# Overhauser instability of the Hartree–Fock electron gas

In Hartree–Fock theory with the unscreened Coulomb interaction, the paramagnetic plane-wave state of three-dimensional jellium is not a local energy minimum at any density. A spin-density wave or a charge-density wave of arbitrarily small amplitude, with wave number $Q$ at or near $2k_F$, lowers the energy.

The proof is variational. We mix occupied and empty plane waves on two small, nearly flat patches of the Fermi surface. Let $L$ be the logarithm of the inverse patch size and $\xi$ the mixing amplitude. Apart from a common factor $\xi^2e^{-6L}$, the cost grows at most as $L^2$ and the exchange gain at least as $L^3$.

## Premises and conventions

1. We use Hartree atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$.
2. $N$ electrons move in a periodic volume $V$ against a rigid, uniform, neutralising background, at zero temperature. The density is $n=N/V=3/(4\pi r_s^3)=k_F^3/3\pi^2$, so $k_F=(9\pi/4)^{1/3}/r_s$.
3. The interaction is $1/r$, with Fourier transform $v(q)=4\pi/q^2$.
4. The admitted states are single Slater determinants. An orbital may mix the two spin directions.
5. The limit $V\to\infty$ is taken first, at fixed density and fixed trial parameters, so that $\sum_{\mathbf k}\to V\int d^3k/(2\pi)^3$.

The reference state has every plane wave with $k<k_F$ occupied by both spins.

## Step 1: Energy change of a determinant

A determinant with orbitals $\phi_j$ has the density matrix $\gamma_{\sigma\sigma'}(\mathbf r,\mathbf r')=\sum_j\phi_j(\mathbf r\sigma)\phi_j^*(\mathbf r'\sigma')$. Its kinetic energy is linear in $\gamma$, and its Hartree and exchange energies are quadratic. The expansion in a change $\delta\gamma$ from the reference state therefore ends at second order:

$$
\delta E=\operatorname{tr}(h\,\delta\gamma)+\frac12\iint\frac{\delta n(\mathbf r)\,\delta n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'-\frac12\sum_{\sigma\sigma'}\iint\frac{|\delta\gamma_{\sigma\sigma'}(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{1}
$$

Here $\delta n$ is the change of the density and $h$ is the Fock operator of the reference state. In that state the background cancels the Hartree potential. Translation invariance makes $h$ diagonal in plane waves, with eigenvalues

$$
\varepsilon(k)=\frac{k^2}{2}-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,v(|\mathbf k-\mathbf k'|)=\frac{k^2}{2}-\frac{1}{\pi k}\int_0^{k_F}k'\ln\left|\frac{k+k'}{k-k'}\right|dk'.
$$

The radial integral gives

$$
\varepsilon(k)=\frac{k^2}{2}-\frac{2k_F}{\pi}F\!\left(\frac{k}{k_F}\right),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|. \tag{2}
$$

## Step 2: The trial state

Choose a unit vector $\hat{\mathbf e}$ and set $\mathbf Q=2k_F\hat{\mathbf e}$. Pair the plane waves

$$
a_{\mathbf p}=|\mathbf p-\mathbf Q/2,\uparrow\rangle,\qquad b_{\mathbf p}=|\mathbf p+\mathbf Q/2,\downarrow\rangle .
$$

Write $\mathbf p=k_F(\mathbf t+z\hat{\mathbf e})$, with $\mathbf t$ perpendicular to $\hat{\mathbf e}$. In these dimensionless coordinates the occupied $a$ states fill a unit sphere centred at $z=1$, and the occupied $b$ states fill one centred at $z=-1$. The spheres touch at the origin. The mixing is confined to two cylinders,

$$
D:\quad t<R,\quad R^2<|z|<R,\qquad R=e^{-L},\quad L\ge2 .
$$

For $t<R$ the two touching caps lie within $R^2$ of the plane $z=0$, so their curvature is confined to the slab that $D$ leaves out.

The two members of a pair have wave numbers $k_Fx_\pm$, where $x_\pm^2=1\pm2|z|+t^2+z^2$. Define

$$
y_\pm=|1-x_\pm^2|=2|z|\pm(t^2+z^2).
$$

In $D$ we have $2|z|-t^2-z^2\ge R^2(1-R^2)>0$ and $y_+\le2R+2R^2<1$. Thus $x_-<1<x_+$, and each pair has one occupied and one empty member. The occupied member is $a_{\mathbf p}$ for $z>0$ and $b_{\mathbf p}$ for $z<0$.

For each $\mathbf p$ in $D$, replace the occupied orbital by

$$
\phi_{\mathbf p}=\cos\theta_{\mathbf p}\,|\text{occupied}\rangle+\sin\theta_{\mathbf p}\,|\text{empty}\rangle,\qquad 0\le\theta_{\mathbf p}\le\pi/4 .
$$

Different pairs share no plane wave, so the orbitals remain orthonormal. The rotation moves the weight $\sin^2\theta_{\mathbf p}$ to the empty member and creates the off-diagonal element $w_{\mathbf p}=\sin\theta_{\mathbf p}\cos\theta_{\mathbf p}$. We fix the angles through

$$
w_{\mathbf p}=\xi\,\frac{R^2}{|z|},\qquad 0<\xi\le\frac12 . \tag{3}
$$

By premises 2 and 5, $\sum_{\mathbf p}\to(3N/8\pi)\int d^2t\,dz$, and hence $\sum_{\mathbf p}w_{\mathbf p}=\tfrac34N\xi R^4L$.

The members of a pair have opposite spins, so $\delta n=0$. The transverse spin density, measured with Pauli matrices, is

$$
m_x+im_y=\frac2V\sum_{\mathbf p}w_{\mathbf p}\,e^{i\mathbf Q\cdot\mathbf r}=\frac32\,n\,\xi R^4L\,e^{i\mathbf Q\cdot\mathbf r}.
$$

The trial state is therefore a spiral spin-density wave with uniform charge.

## Step 3: Separating cost and gain

The first term of (1) equals $\sum_{\mathbf p}\Delta_{\mathbf p}\sin^2\theta_{\mathbf p}$, with the excitation energy $\Delta_{\mathbf p}=\varepsilon(k_Fx_+)-\varepsilon(k_Fx_-)$. This energy is positive, because $F(x_-)>\tfrac12>F(x_+)$. Since $\cos^2\theta\ge\tfrac12$,

$$
\sin^2\theta=w^2+\sin^4\theta\le w^2+4w^4 .
$$

The Hartree term of (1) vanishes with $\delta n$. In the exchange term each spin component contributes a negative amount or zero, so dropping the components $\uparrow\uparrow$ and $\downarrow\downarrow$ gives an upper bound. The remaining components are

$$
\delta\gamma_{\uparrow\downarrow}=e^{-i\mathbf Q\cdot(\mathbf r+\mathbf r')/2}\,W(\mathbf r-\mathbf r'),\qquad W(\mathbf s)=\frac1V\sum_{\mathbf p}w_{\mathbf p}e^{i\mathbf p\cdot\mathbf s},
$$

and its Hermitian conjugate $\delta\gamma_{\downarrow\uparrow}$. Together they contribute

$$
-V\int\frac{|W(\mathbf s)|^2}{s}\,d^3s=-\frac1V\sum_{\mathbf p,\mathbf p'}v(|\mathbf p-\mathbf p'|)\,w_{\mathbf p}w_{\mathbf p'} .
$$

The wave vector $\mathbf Q$ has cancelled, and the interaction enters at the small momentum transfer $\mathbf p-\mathbf p'$. Converting the sums to integrals gives

$$
\frac{\delta E}{N}\le\frac{3}{8\pi}\left[C-\frac{k_F}{2\pi^2}\,G\right], \tag{4}
$$

with the cost and gain integrals

$$
C=\int_D\Delta_{\mathbf p}\,(w_{\mathbf p}^2+4w_{\mathbf p}^4)\,d^2t\,dz,\qquad G=\int_D\!\int_D\frac{w_{\mathbf p}w_{\mathbf p'}\,d^2t\,dz\,d^2t'\,dz'}{|\mathbf t-\mathbf t'|^2+(z-z')^2}.
$$

## Step 4: Upper bound on the cost

With $y=|1-x^2|$, equation (2) gives

$$
\left|F(x)-\tfrac12\right|=\frac y2\,S(x),\qquad S(x)=\frac1{2x}\ln\left|\frac{1+x}{1-x}\right| .
$$

For $x<1$, a term-by-term comparison of series shows that

$$
S(x)=\sum_{j\ge0}\frac{x^{2j}}{2j+1}\le1+\sum_{j\ge1}\frac{x^{2j}}{2j}=1-\tfrac12\ln y .
$$

For $x>1$ we have $S(x)=x^{-2}S(1/x)\le x^{-2}\left(1+\ln x-\tfrac12\ln y\right)$. Because $1+\ln x\le x^2$ and $y<1$, the bound $1-\tfrac12\ln y$ holds here too.

The function $y(2-\ln y)$ is concave, and the mean of $y_+$ and $y_-$ is $2|z|$. Jensen's inequality then gives

$$
F(x_-)-F(x_+)\le\sum_\pm\frac{y_\pm}{4}(2-\ln y_\pm)\le|z|\,\bigl(2-\ln2|z|\bigr).
$$

Adding the kinetic difference $k_F^2(x_+^2-x_-^2)/2=2k_F^2|z|$ yields

$$
\Delta_{\mathbf p}\le\frac{2k_F}{\pi}\,|z|\,\bigl(\kappa-\ln|z|\bigr),\qquad \kappa=\pi k_F+2-\ln2 . \tag{5}
$$

Insert (3) and (5) into $C$. The transverse integral gives $\pi R^2$, and the two cylinders give a factor 2. The axial integrals are

$$
\int_{R^2}^{R}\frac{\kappa-\ln z}{z}\,dz=\kappa L+\frac32L^2,\qquad\int_{R^2}^{R}\frac{\kappa-\ln z}{z^3}\,dz\le\frac{\kappa+2L}{2R^4},
$$

where the second uses $-\ln z\le2L$. Therefore

$$
C\le4k_FR^6\left[\xi^2\left(\kappa L+\tfrac32L^2\right)+2\xi^4(\kappa+2L)\right]. \tag{6}
$$

In the coefficient of $\xi^2$, the part $\pi k_FL$ is kinetic energy. The rest, $(2-\ln2)L+\tfrac32L^2$, bounds the cost due to the exchange part of $\varepsilon(k)$.

## Step 5: Lower bound on the gain

At axial separation $d$, the transverse part of $G$ is

$$
J(d)=\int_{t<R}\int_{t'<R}\frac{d^2t\,d^2t'}{|\mathbf t-\mathbf t'|^2+d^2}.
$$

Fix $\mathbf t$ and use polar coordinates about it. Let $\ell(\varphi)$ be the distance from $\mathbf t$ to the rim of the disc in direction $\varphi$. The intersecting-chords theorem states that $\ell(\varphi)\,\ell(\varphi+\pi)=R^2-t^2$. The integral over $\mathbf t'$ is thus

$$
\int_0^{2\pi}\frac12\ln\left(1+\frac{\ell^2}{d^2}\right)d\varphi\ge\int_0^{2\pi}\ln\frac{\ell}{d}\,d\varphi=\pi\ln\frac{R^2-t^2}{d^2}.
$$

Integrating over $\mathbf t$ gives, for every $d>0$,

$$
J(d)\ge\pi^2R^2\left(\ln\frac{R^2}{d^2}-1\right). \tag{7}
$$

This logarithm comes from the $1/q^2$ form of the interaction at small $q$ (premise 3).

Now let $z$ and $z'$ denote the positive distances from the central plane. Two points in the same cylinder have $d=|z-z'|$, and two points in opposite cylinders have $d=z+z'$. Each case occurs twice. Put $u=\ln(R/z)$ and $u'=\ln(R/z')$, both of which run from 0 to $L$. Since $|z^2-z'^2|\le\max(z,z')^2$,

$$
2J(|z-z'|)+2J(z+z')\ge4\pi^2R^2\left(\ln\frac{R^2}{|z^2-z'^2|}-1\right)\ge4\pi^2R^2\,\bigl[2\min(u,u')-1\bigr].
$$

The weight $w_{\mathbf p}w_{\mathbf p'}\,dz\,dz'$ becomes $\xi^2R^4\,du\,du'$, which is positive and so preserves the inequality. With $\int_0^L\!\int_0^L\min(u,u')\,du\,du'=L^3/3$ we obtain

$$
G\ge8\pi^2\xi^2R^6\left(\frac{L^3}{3}-\frac{L^2}{2}\right). \tag{8}
$$

Each factor $1/|z|$ has supplied one power of $L$, and the Coulomb kernel has supplied the third.

## Step 6: The spin-density-wave instability

Substituting (6) and (8) into (4) gives

$$
\boxed{\;\frac{\delta E}{N}\le\frac{3k_F}{2\pi}\,e^{-6L}\left[-P(L)\,\xi^2+2(\kappa+2L)\,\xi^4\right],\qquad P(L)=\frac{L^3}{3}-2L^2-\kappa L\;} \tag{9}
$$

The cubic $P$ is positive for

$$
L>L_0=3+\sqrt{9+3\kappa}.
$$

At every $r_s>0$ the constant $\kappa$ is finite and positive. Hence $L_0$ is finite and exceeds 6, so the condition $L\ge2$ is met. For $L>L_0$ the right side of (9) is negative for all sufficiently small $\xi$. **The plane-wave state is unstable to a spin-density wave at every density.**

The bracket in (9) is smallest at $\xi^2=P/[4(\kappa+2L)]$, where it equals $-P^2/[8(\kappa+2L)]$. We choose $L=L_0+\tfrac13$, which maximises the factor $(L-L_0)^2e^{-6L}$ contained in $P^2e^{-6L}$. Using $\kappa=L_0(L_0-6)/3$, this choice gives

$$
P=\tfrac19\left(L_0+\tfrac13\right)\left(2L_0-\tfrac{17}{3}\right),\qquad\kappa+2L=\tfrac13\left(L_0^2+2\right).
$$

For $L_0>6$ it follows that $4<P<2L_0^2/9$ and $\xi^2<1/6$, so the amplitude is allowed by (3). The trial state lies below the reference state by at least

$$
g=\frac{3k_F}{16\pi}\,\frac{P^2}{\kappa+2L}\,e^{-6L} \tag{10}
$$

per electron. By the variational principle, $g$ is also a lower bound on the gain of the Hartree–Fock ground state.

As $r_s\to0$, the ratio $L/\sqrt{3\pi k_F}$ tends to 1, while the prefactor in (10) grows as a power of $1/r_s$. The guaranteed gain is then exponentially small: $\sqrt{r_s}\,\ln g\to-c$, where $c=6\sqrt{3\pi}\,(9\pi/4)^{1/6}$ equals 25.5.

## Step 7: Charge-density waves and nearby wave numbers

Now pair $|\mathbf p-\mathbf Q/2,\sigma\rangle$ with $|\mathbf p+\mathbf Q/2,\sigma\rangle$, and apply the same rotation for both spins $\sigma$. The two shifted copies of $D$ do not overlap, so the orbitals are again orthonormal. Twice as many orbitals are rotated, which doubles the first term of (1).

For each spin, the part of $\delta\gamma_{\sigma\sigma}$ linear in $\xi$ is $2\cos[\mathbf Q\cdot(\mathbf r+\mathbf r')/2]\,W(\mathbf r-\mathbf r')$. Its squared modulus averages over the centre coordinate to $2|W|^2$, so the exchange gain doubles as well. Its cross terms with the diagonal part of $\delta\gamma$, which is of order $\xi^2$, average to zero.

The density is now modulated:

$$
\delta n=A\cos(\mathbf Q\cdot\mathbf r),\qquad A=\frac4V\sum_{\mathbf p}w_{\mathbf p}=3n\,\xi R^4L .
$$

Its Hartree energy per electron is $v(Q)A^2/4n=(3k_F/4\pi)\,\xi^2R^8L^2$. Collecting the three terms gives

$$
\frac{\delta E_{\rm CDW}}{N}\le-\frac{3k_F}{\pi}\,e^{-6L}\left[P(L)-\tfrac14R^2L^2\right]\xi^2+O(\xi^4). \tag{11}
$$

At $L=L_0+\tfrac13$ we have $P>4$ and $RL=Le^{-L}<1$, so the bracket is positive. **The plane-wave state is also unstable to a charge-density wave at every density.**

Finally, vary $Q$ while holding $D$ and $w_{\mathbf p}$ fixed. The region $D$ keeps a finite distance from both Fermi spheres, so a sufficiently small change of $Q$ leaves one member of each pair occupied and the other empty. The integral $G$ does not depend on $Q$, and $\Delta_{\mathbf p}$ and $v(Q)$ are continuous in $Q$. Both instabilities therefore persist in an interval around $Q=2k_F$.

## Numerical illustration

Take jellium at $r_s$ = 1. In atomic units $k_F$ = 1.919 and $\kappa$ = 7.336, which gives $L_0$ = 8.569 and $L$ = 8.902. The patch radius, in units of $k_F$, is $R$ = 1.36 × 10⁻⁴. The coefficient of $\xi^2$ in the bracket of (9) is made up as follows.

| Contribution | Expression | Value |
|---|---|---|
| Kinetic cost | $\pi k_FL$ | 53.67 |
| Exchange cost, upper bound | $(2-\ln2)L+\tfrac32L^2$ | 130.50 |
| Exchange gain, lower bound | $L^3/3-L^2/2$ | 195.51 |
| Gain minus costs | $P$ | 11.35 |

For the charge-density wave, the Hartree term in (11) is $R^2L^2/4$ = 3.67 × 10⁻⁷. It is smaller than $P$, so this wave lowers the energy at small amplitude.

For the spiral, the amplitude that minimises (9) is $\xi$ = 0.336. The rotated orbitals make up a fraction $\tfrac34R^3(1-R)$ = 1.89 × 10⁻¹² of all electrons, and the transverse spin polarisation is $\tfrac32\xi R^4L$ = 1.54 × 10⁻¹⁵. With $e^{-6L}$ = 6.37 × 10⁻²⁴, equation (10) places the spiral below the plane-wave state by at least $g$ = 3.73 × 10⁻²⁴ hartree, or 1.02 × 10⁻²² eV, per electron.

How small must the patches be before the gain is sure to exceed the cost? The figure shows the two bounds whose difference is $P$, the gain $L^3/3-L^2/2$ and the cost $\kappa L+\tfrac32L^2$, together with the kinetic part $\pi k_FL$ of the cost, as functions of $L$ at $r_s$ = 1. The cost bound is the larger at small $L$, but the cubic gain overtakes it at $L_0$ = 8.569, so the instability is guaranteed for patch radii $R$ below $e^{-L_0}$ = 1.90 × 10⁻⁴.

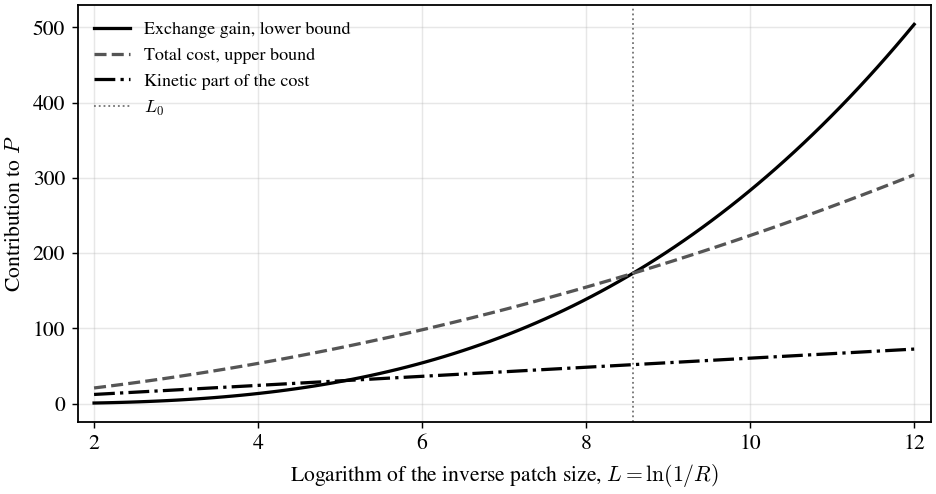

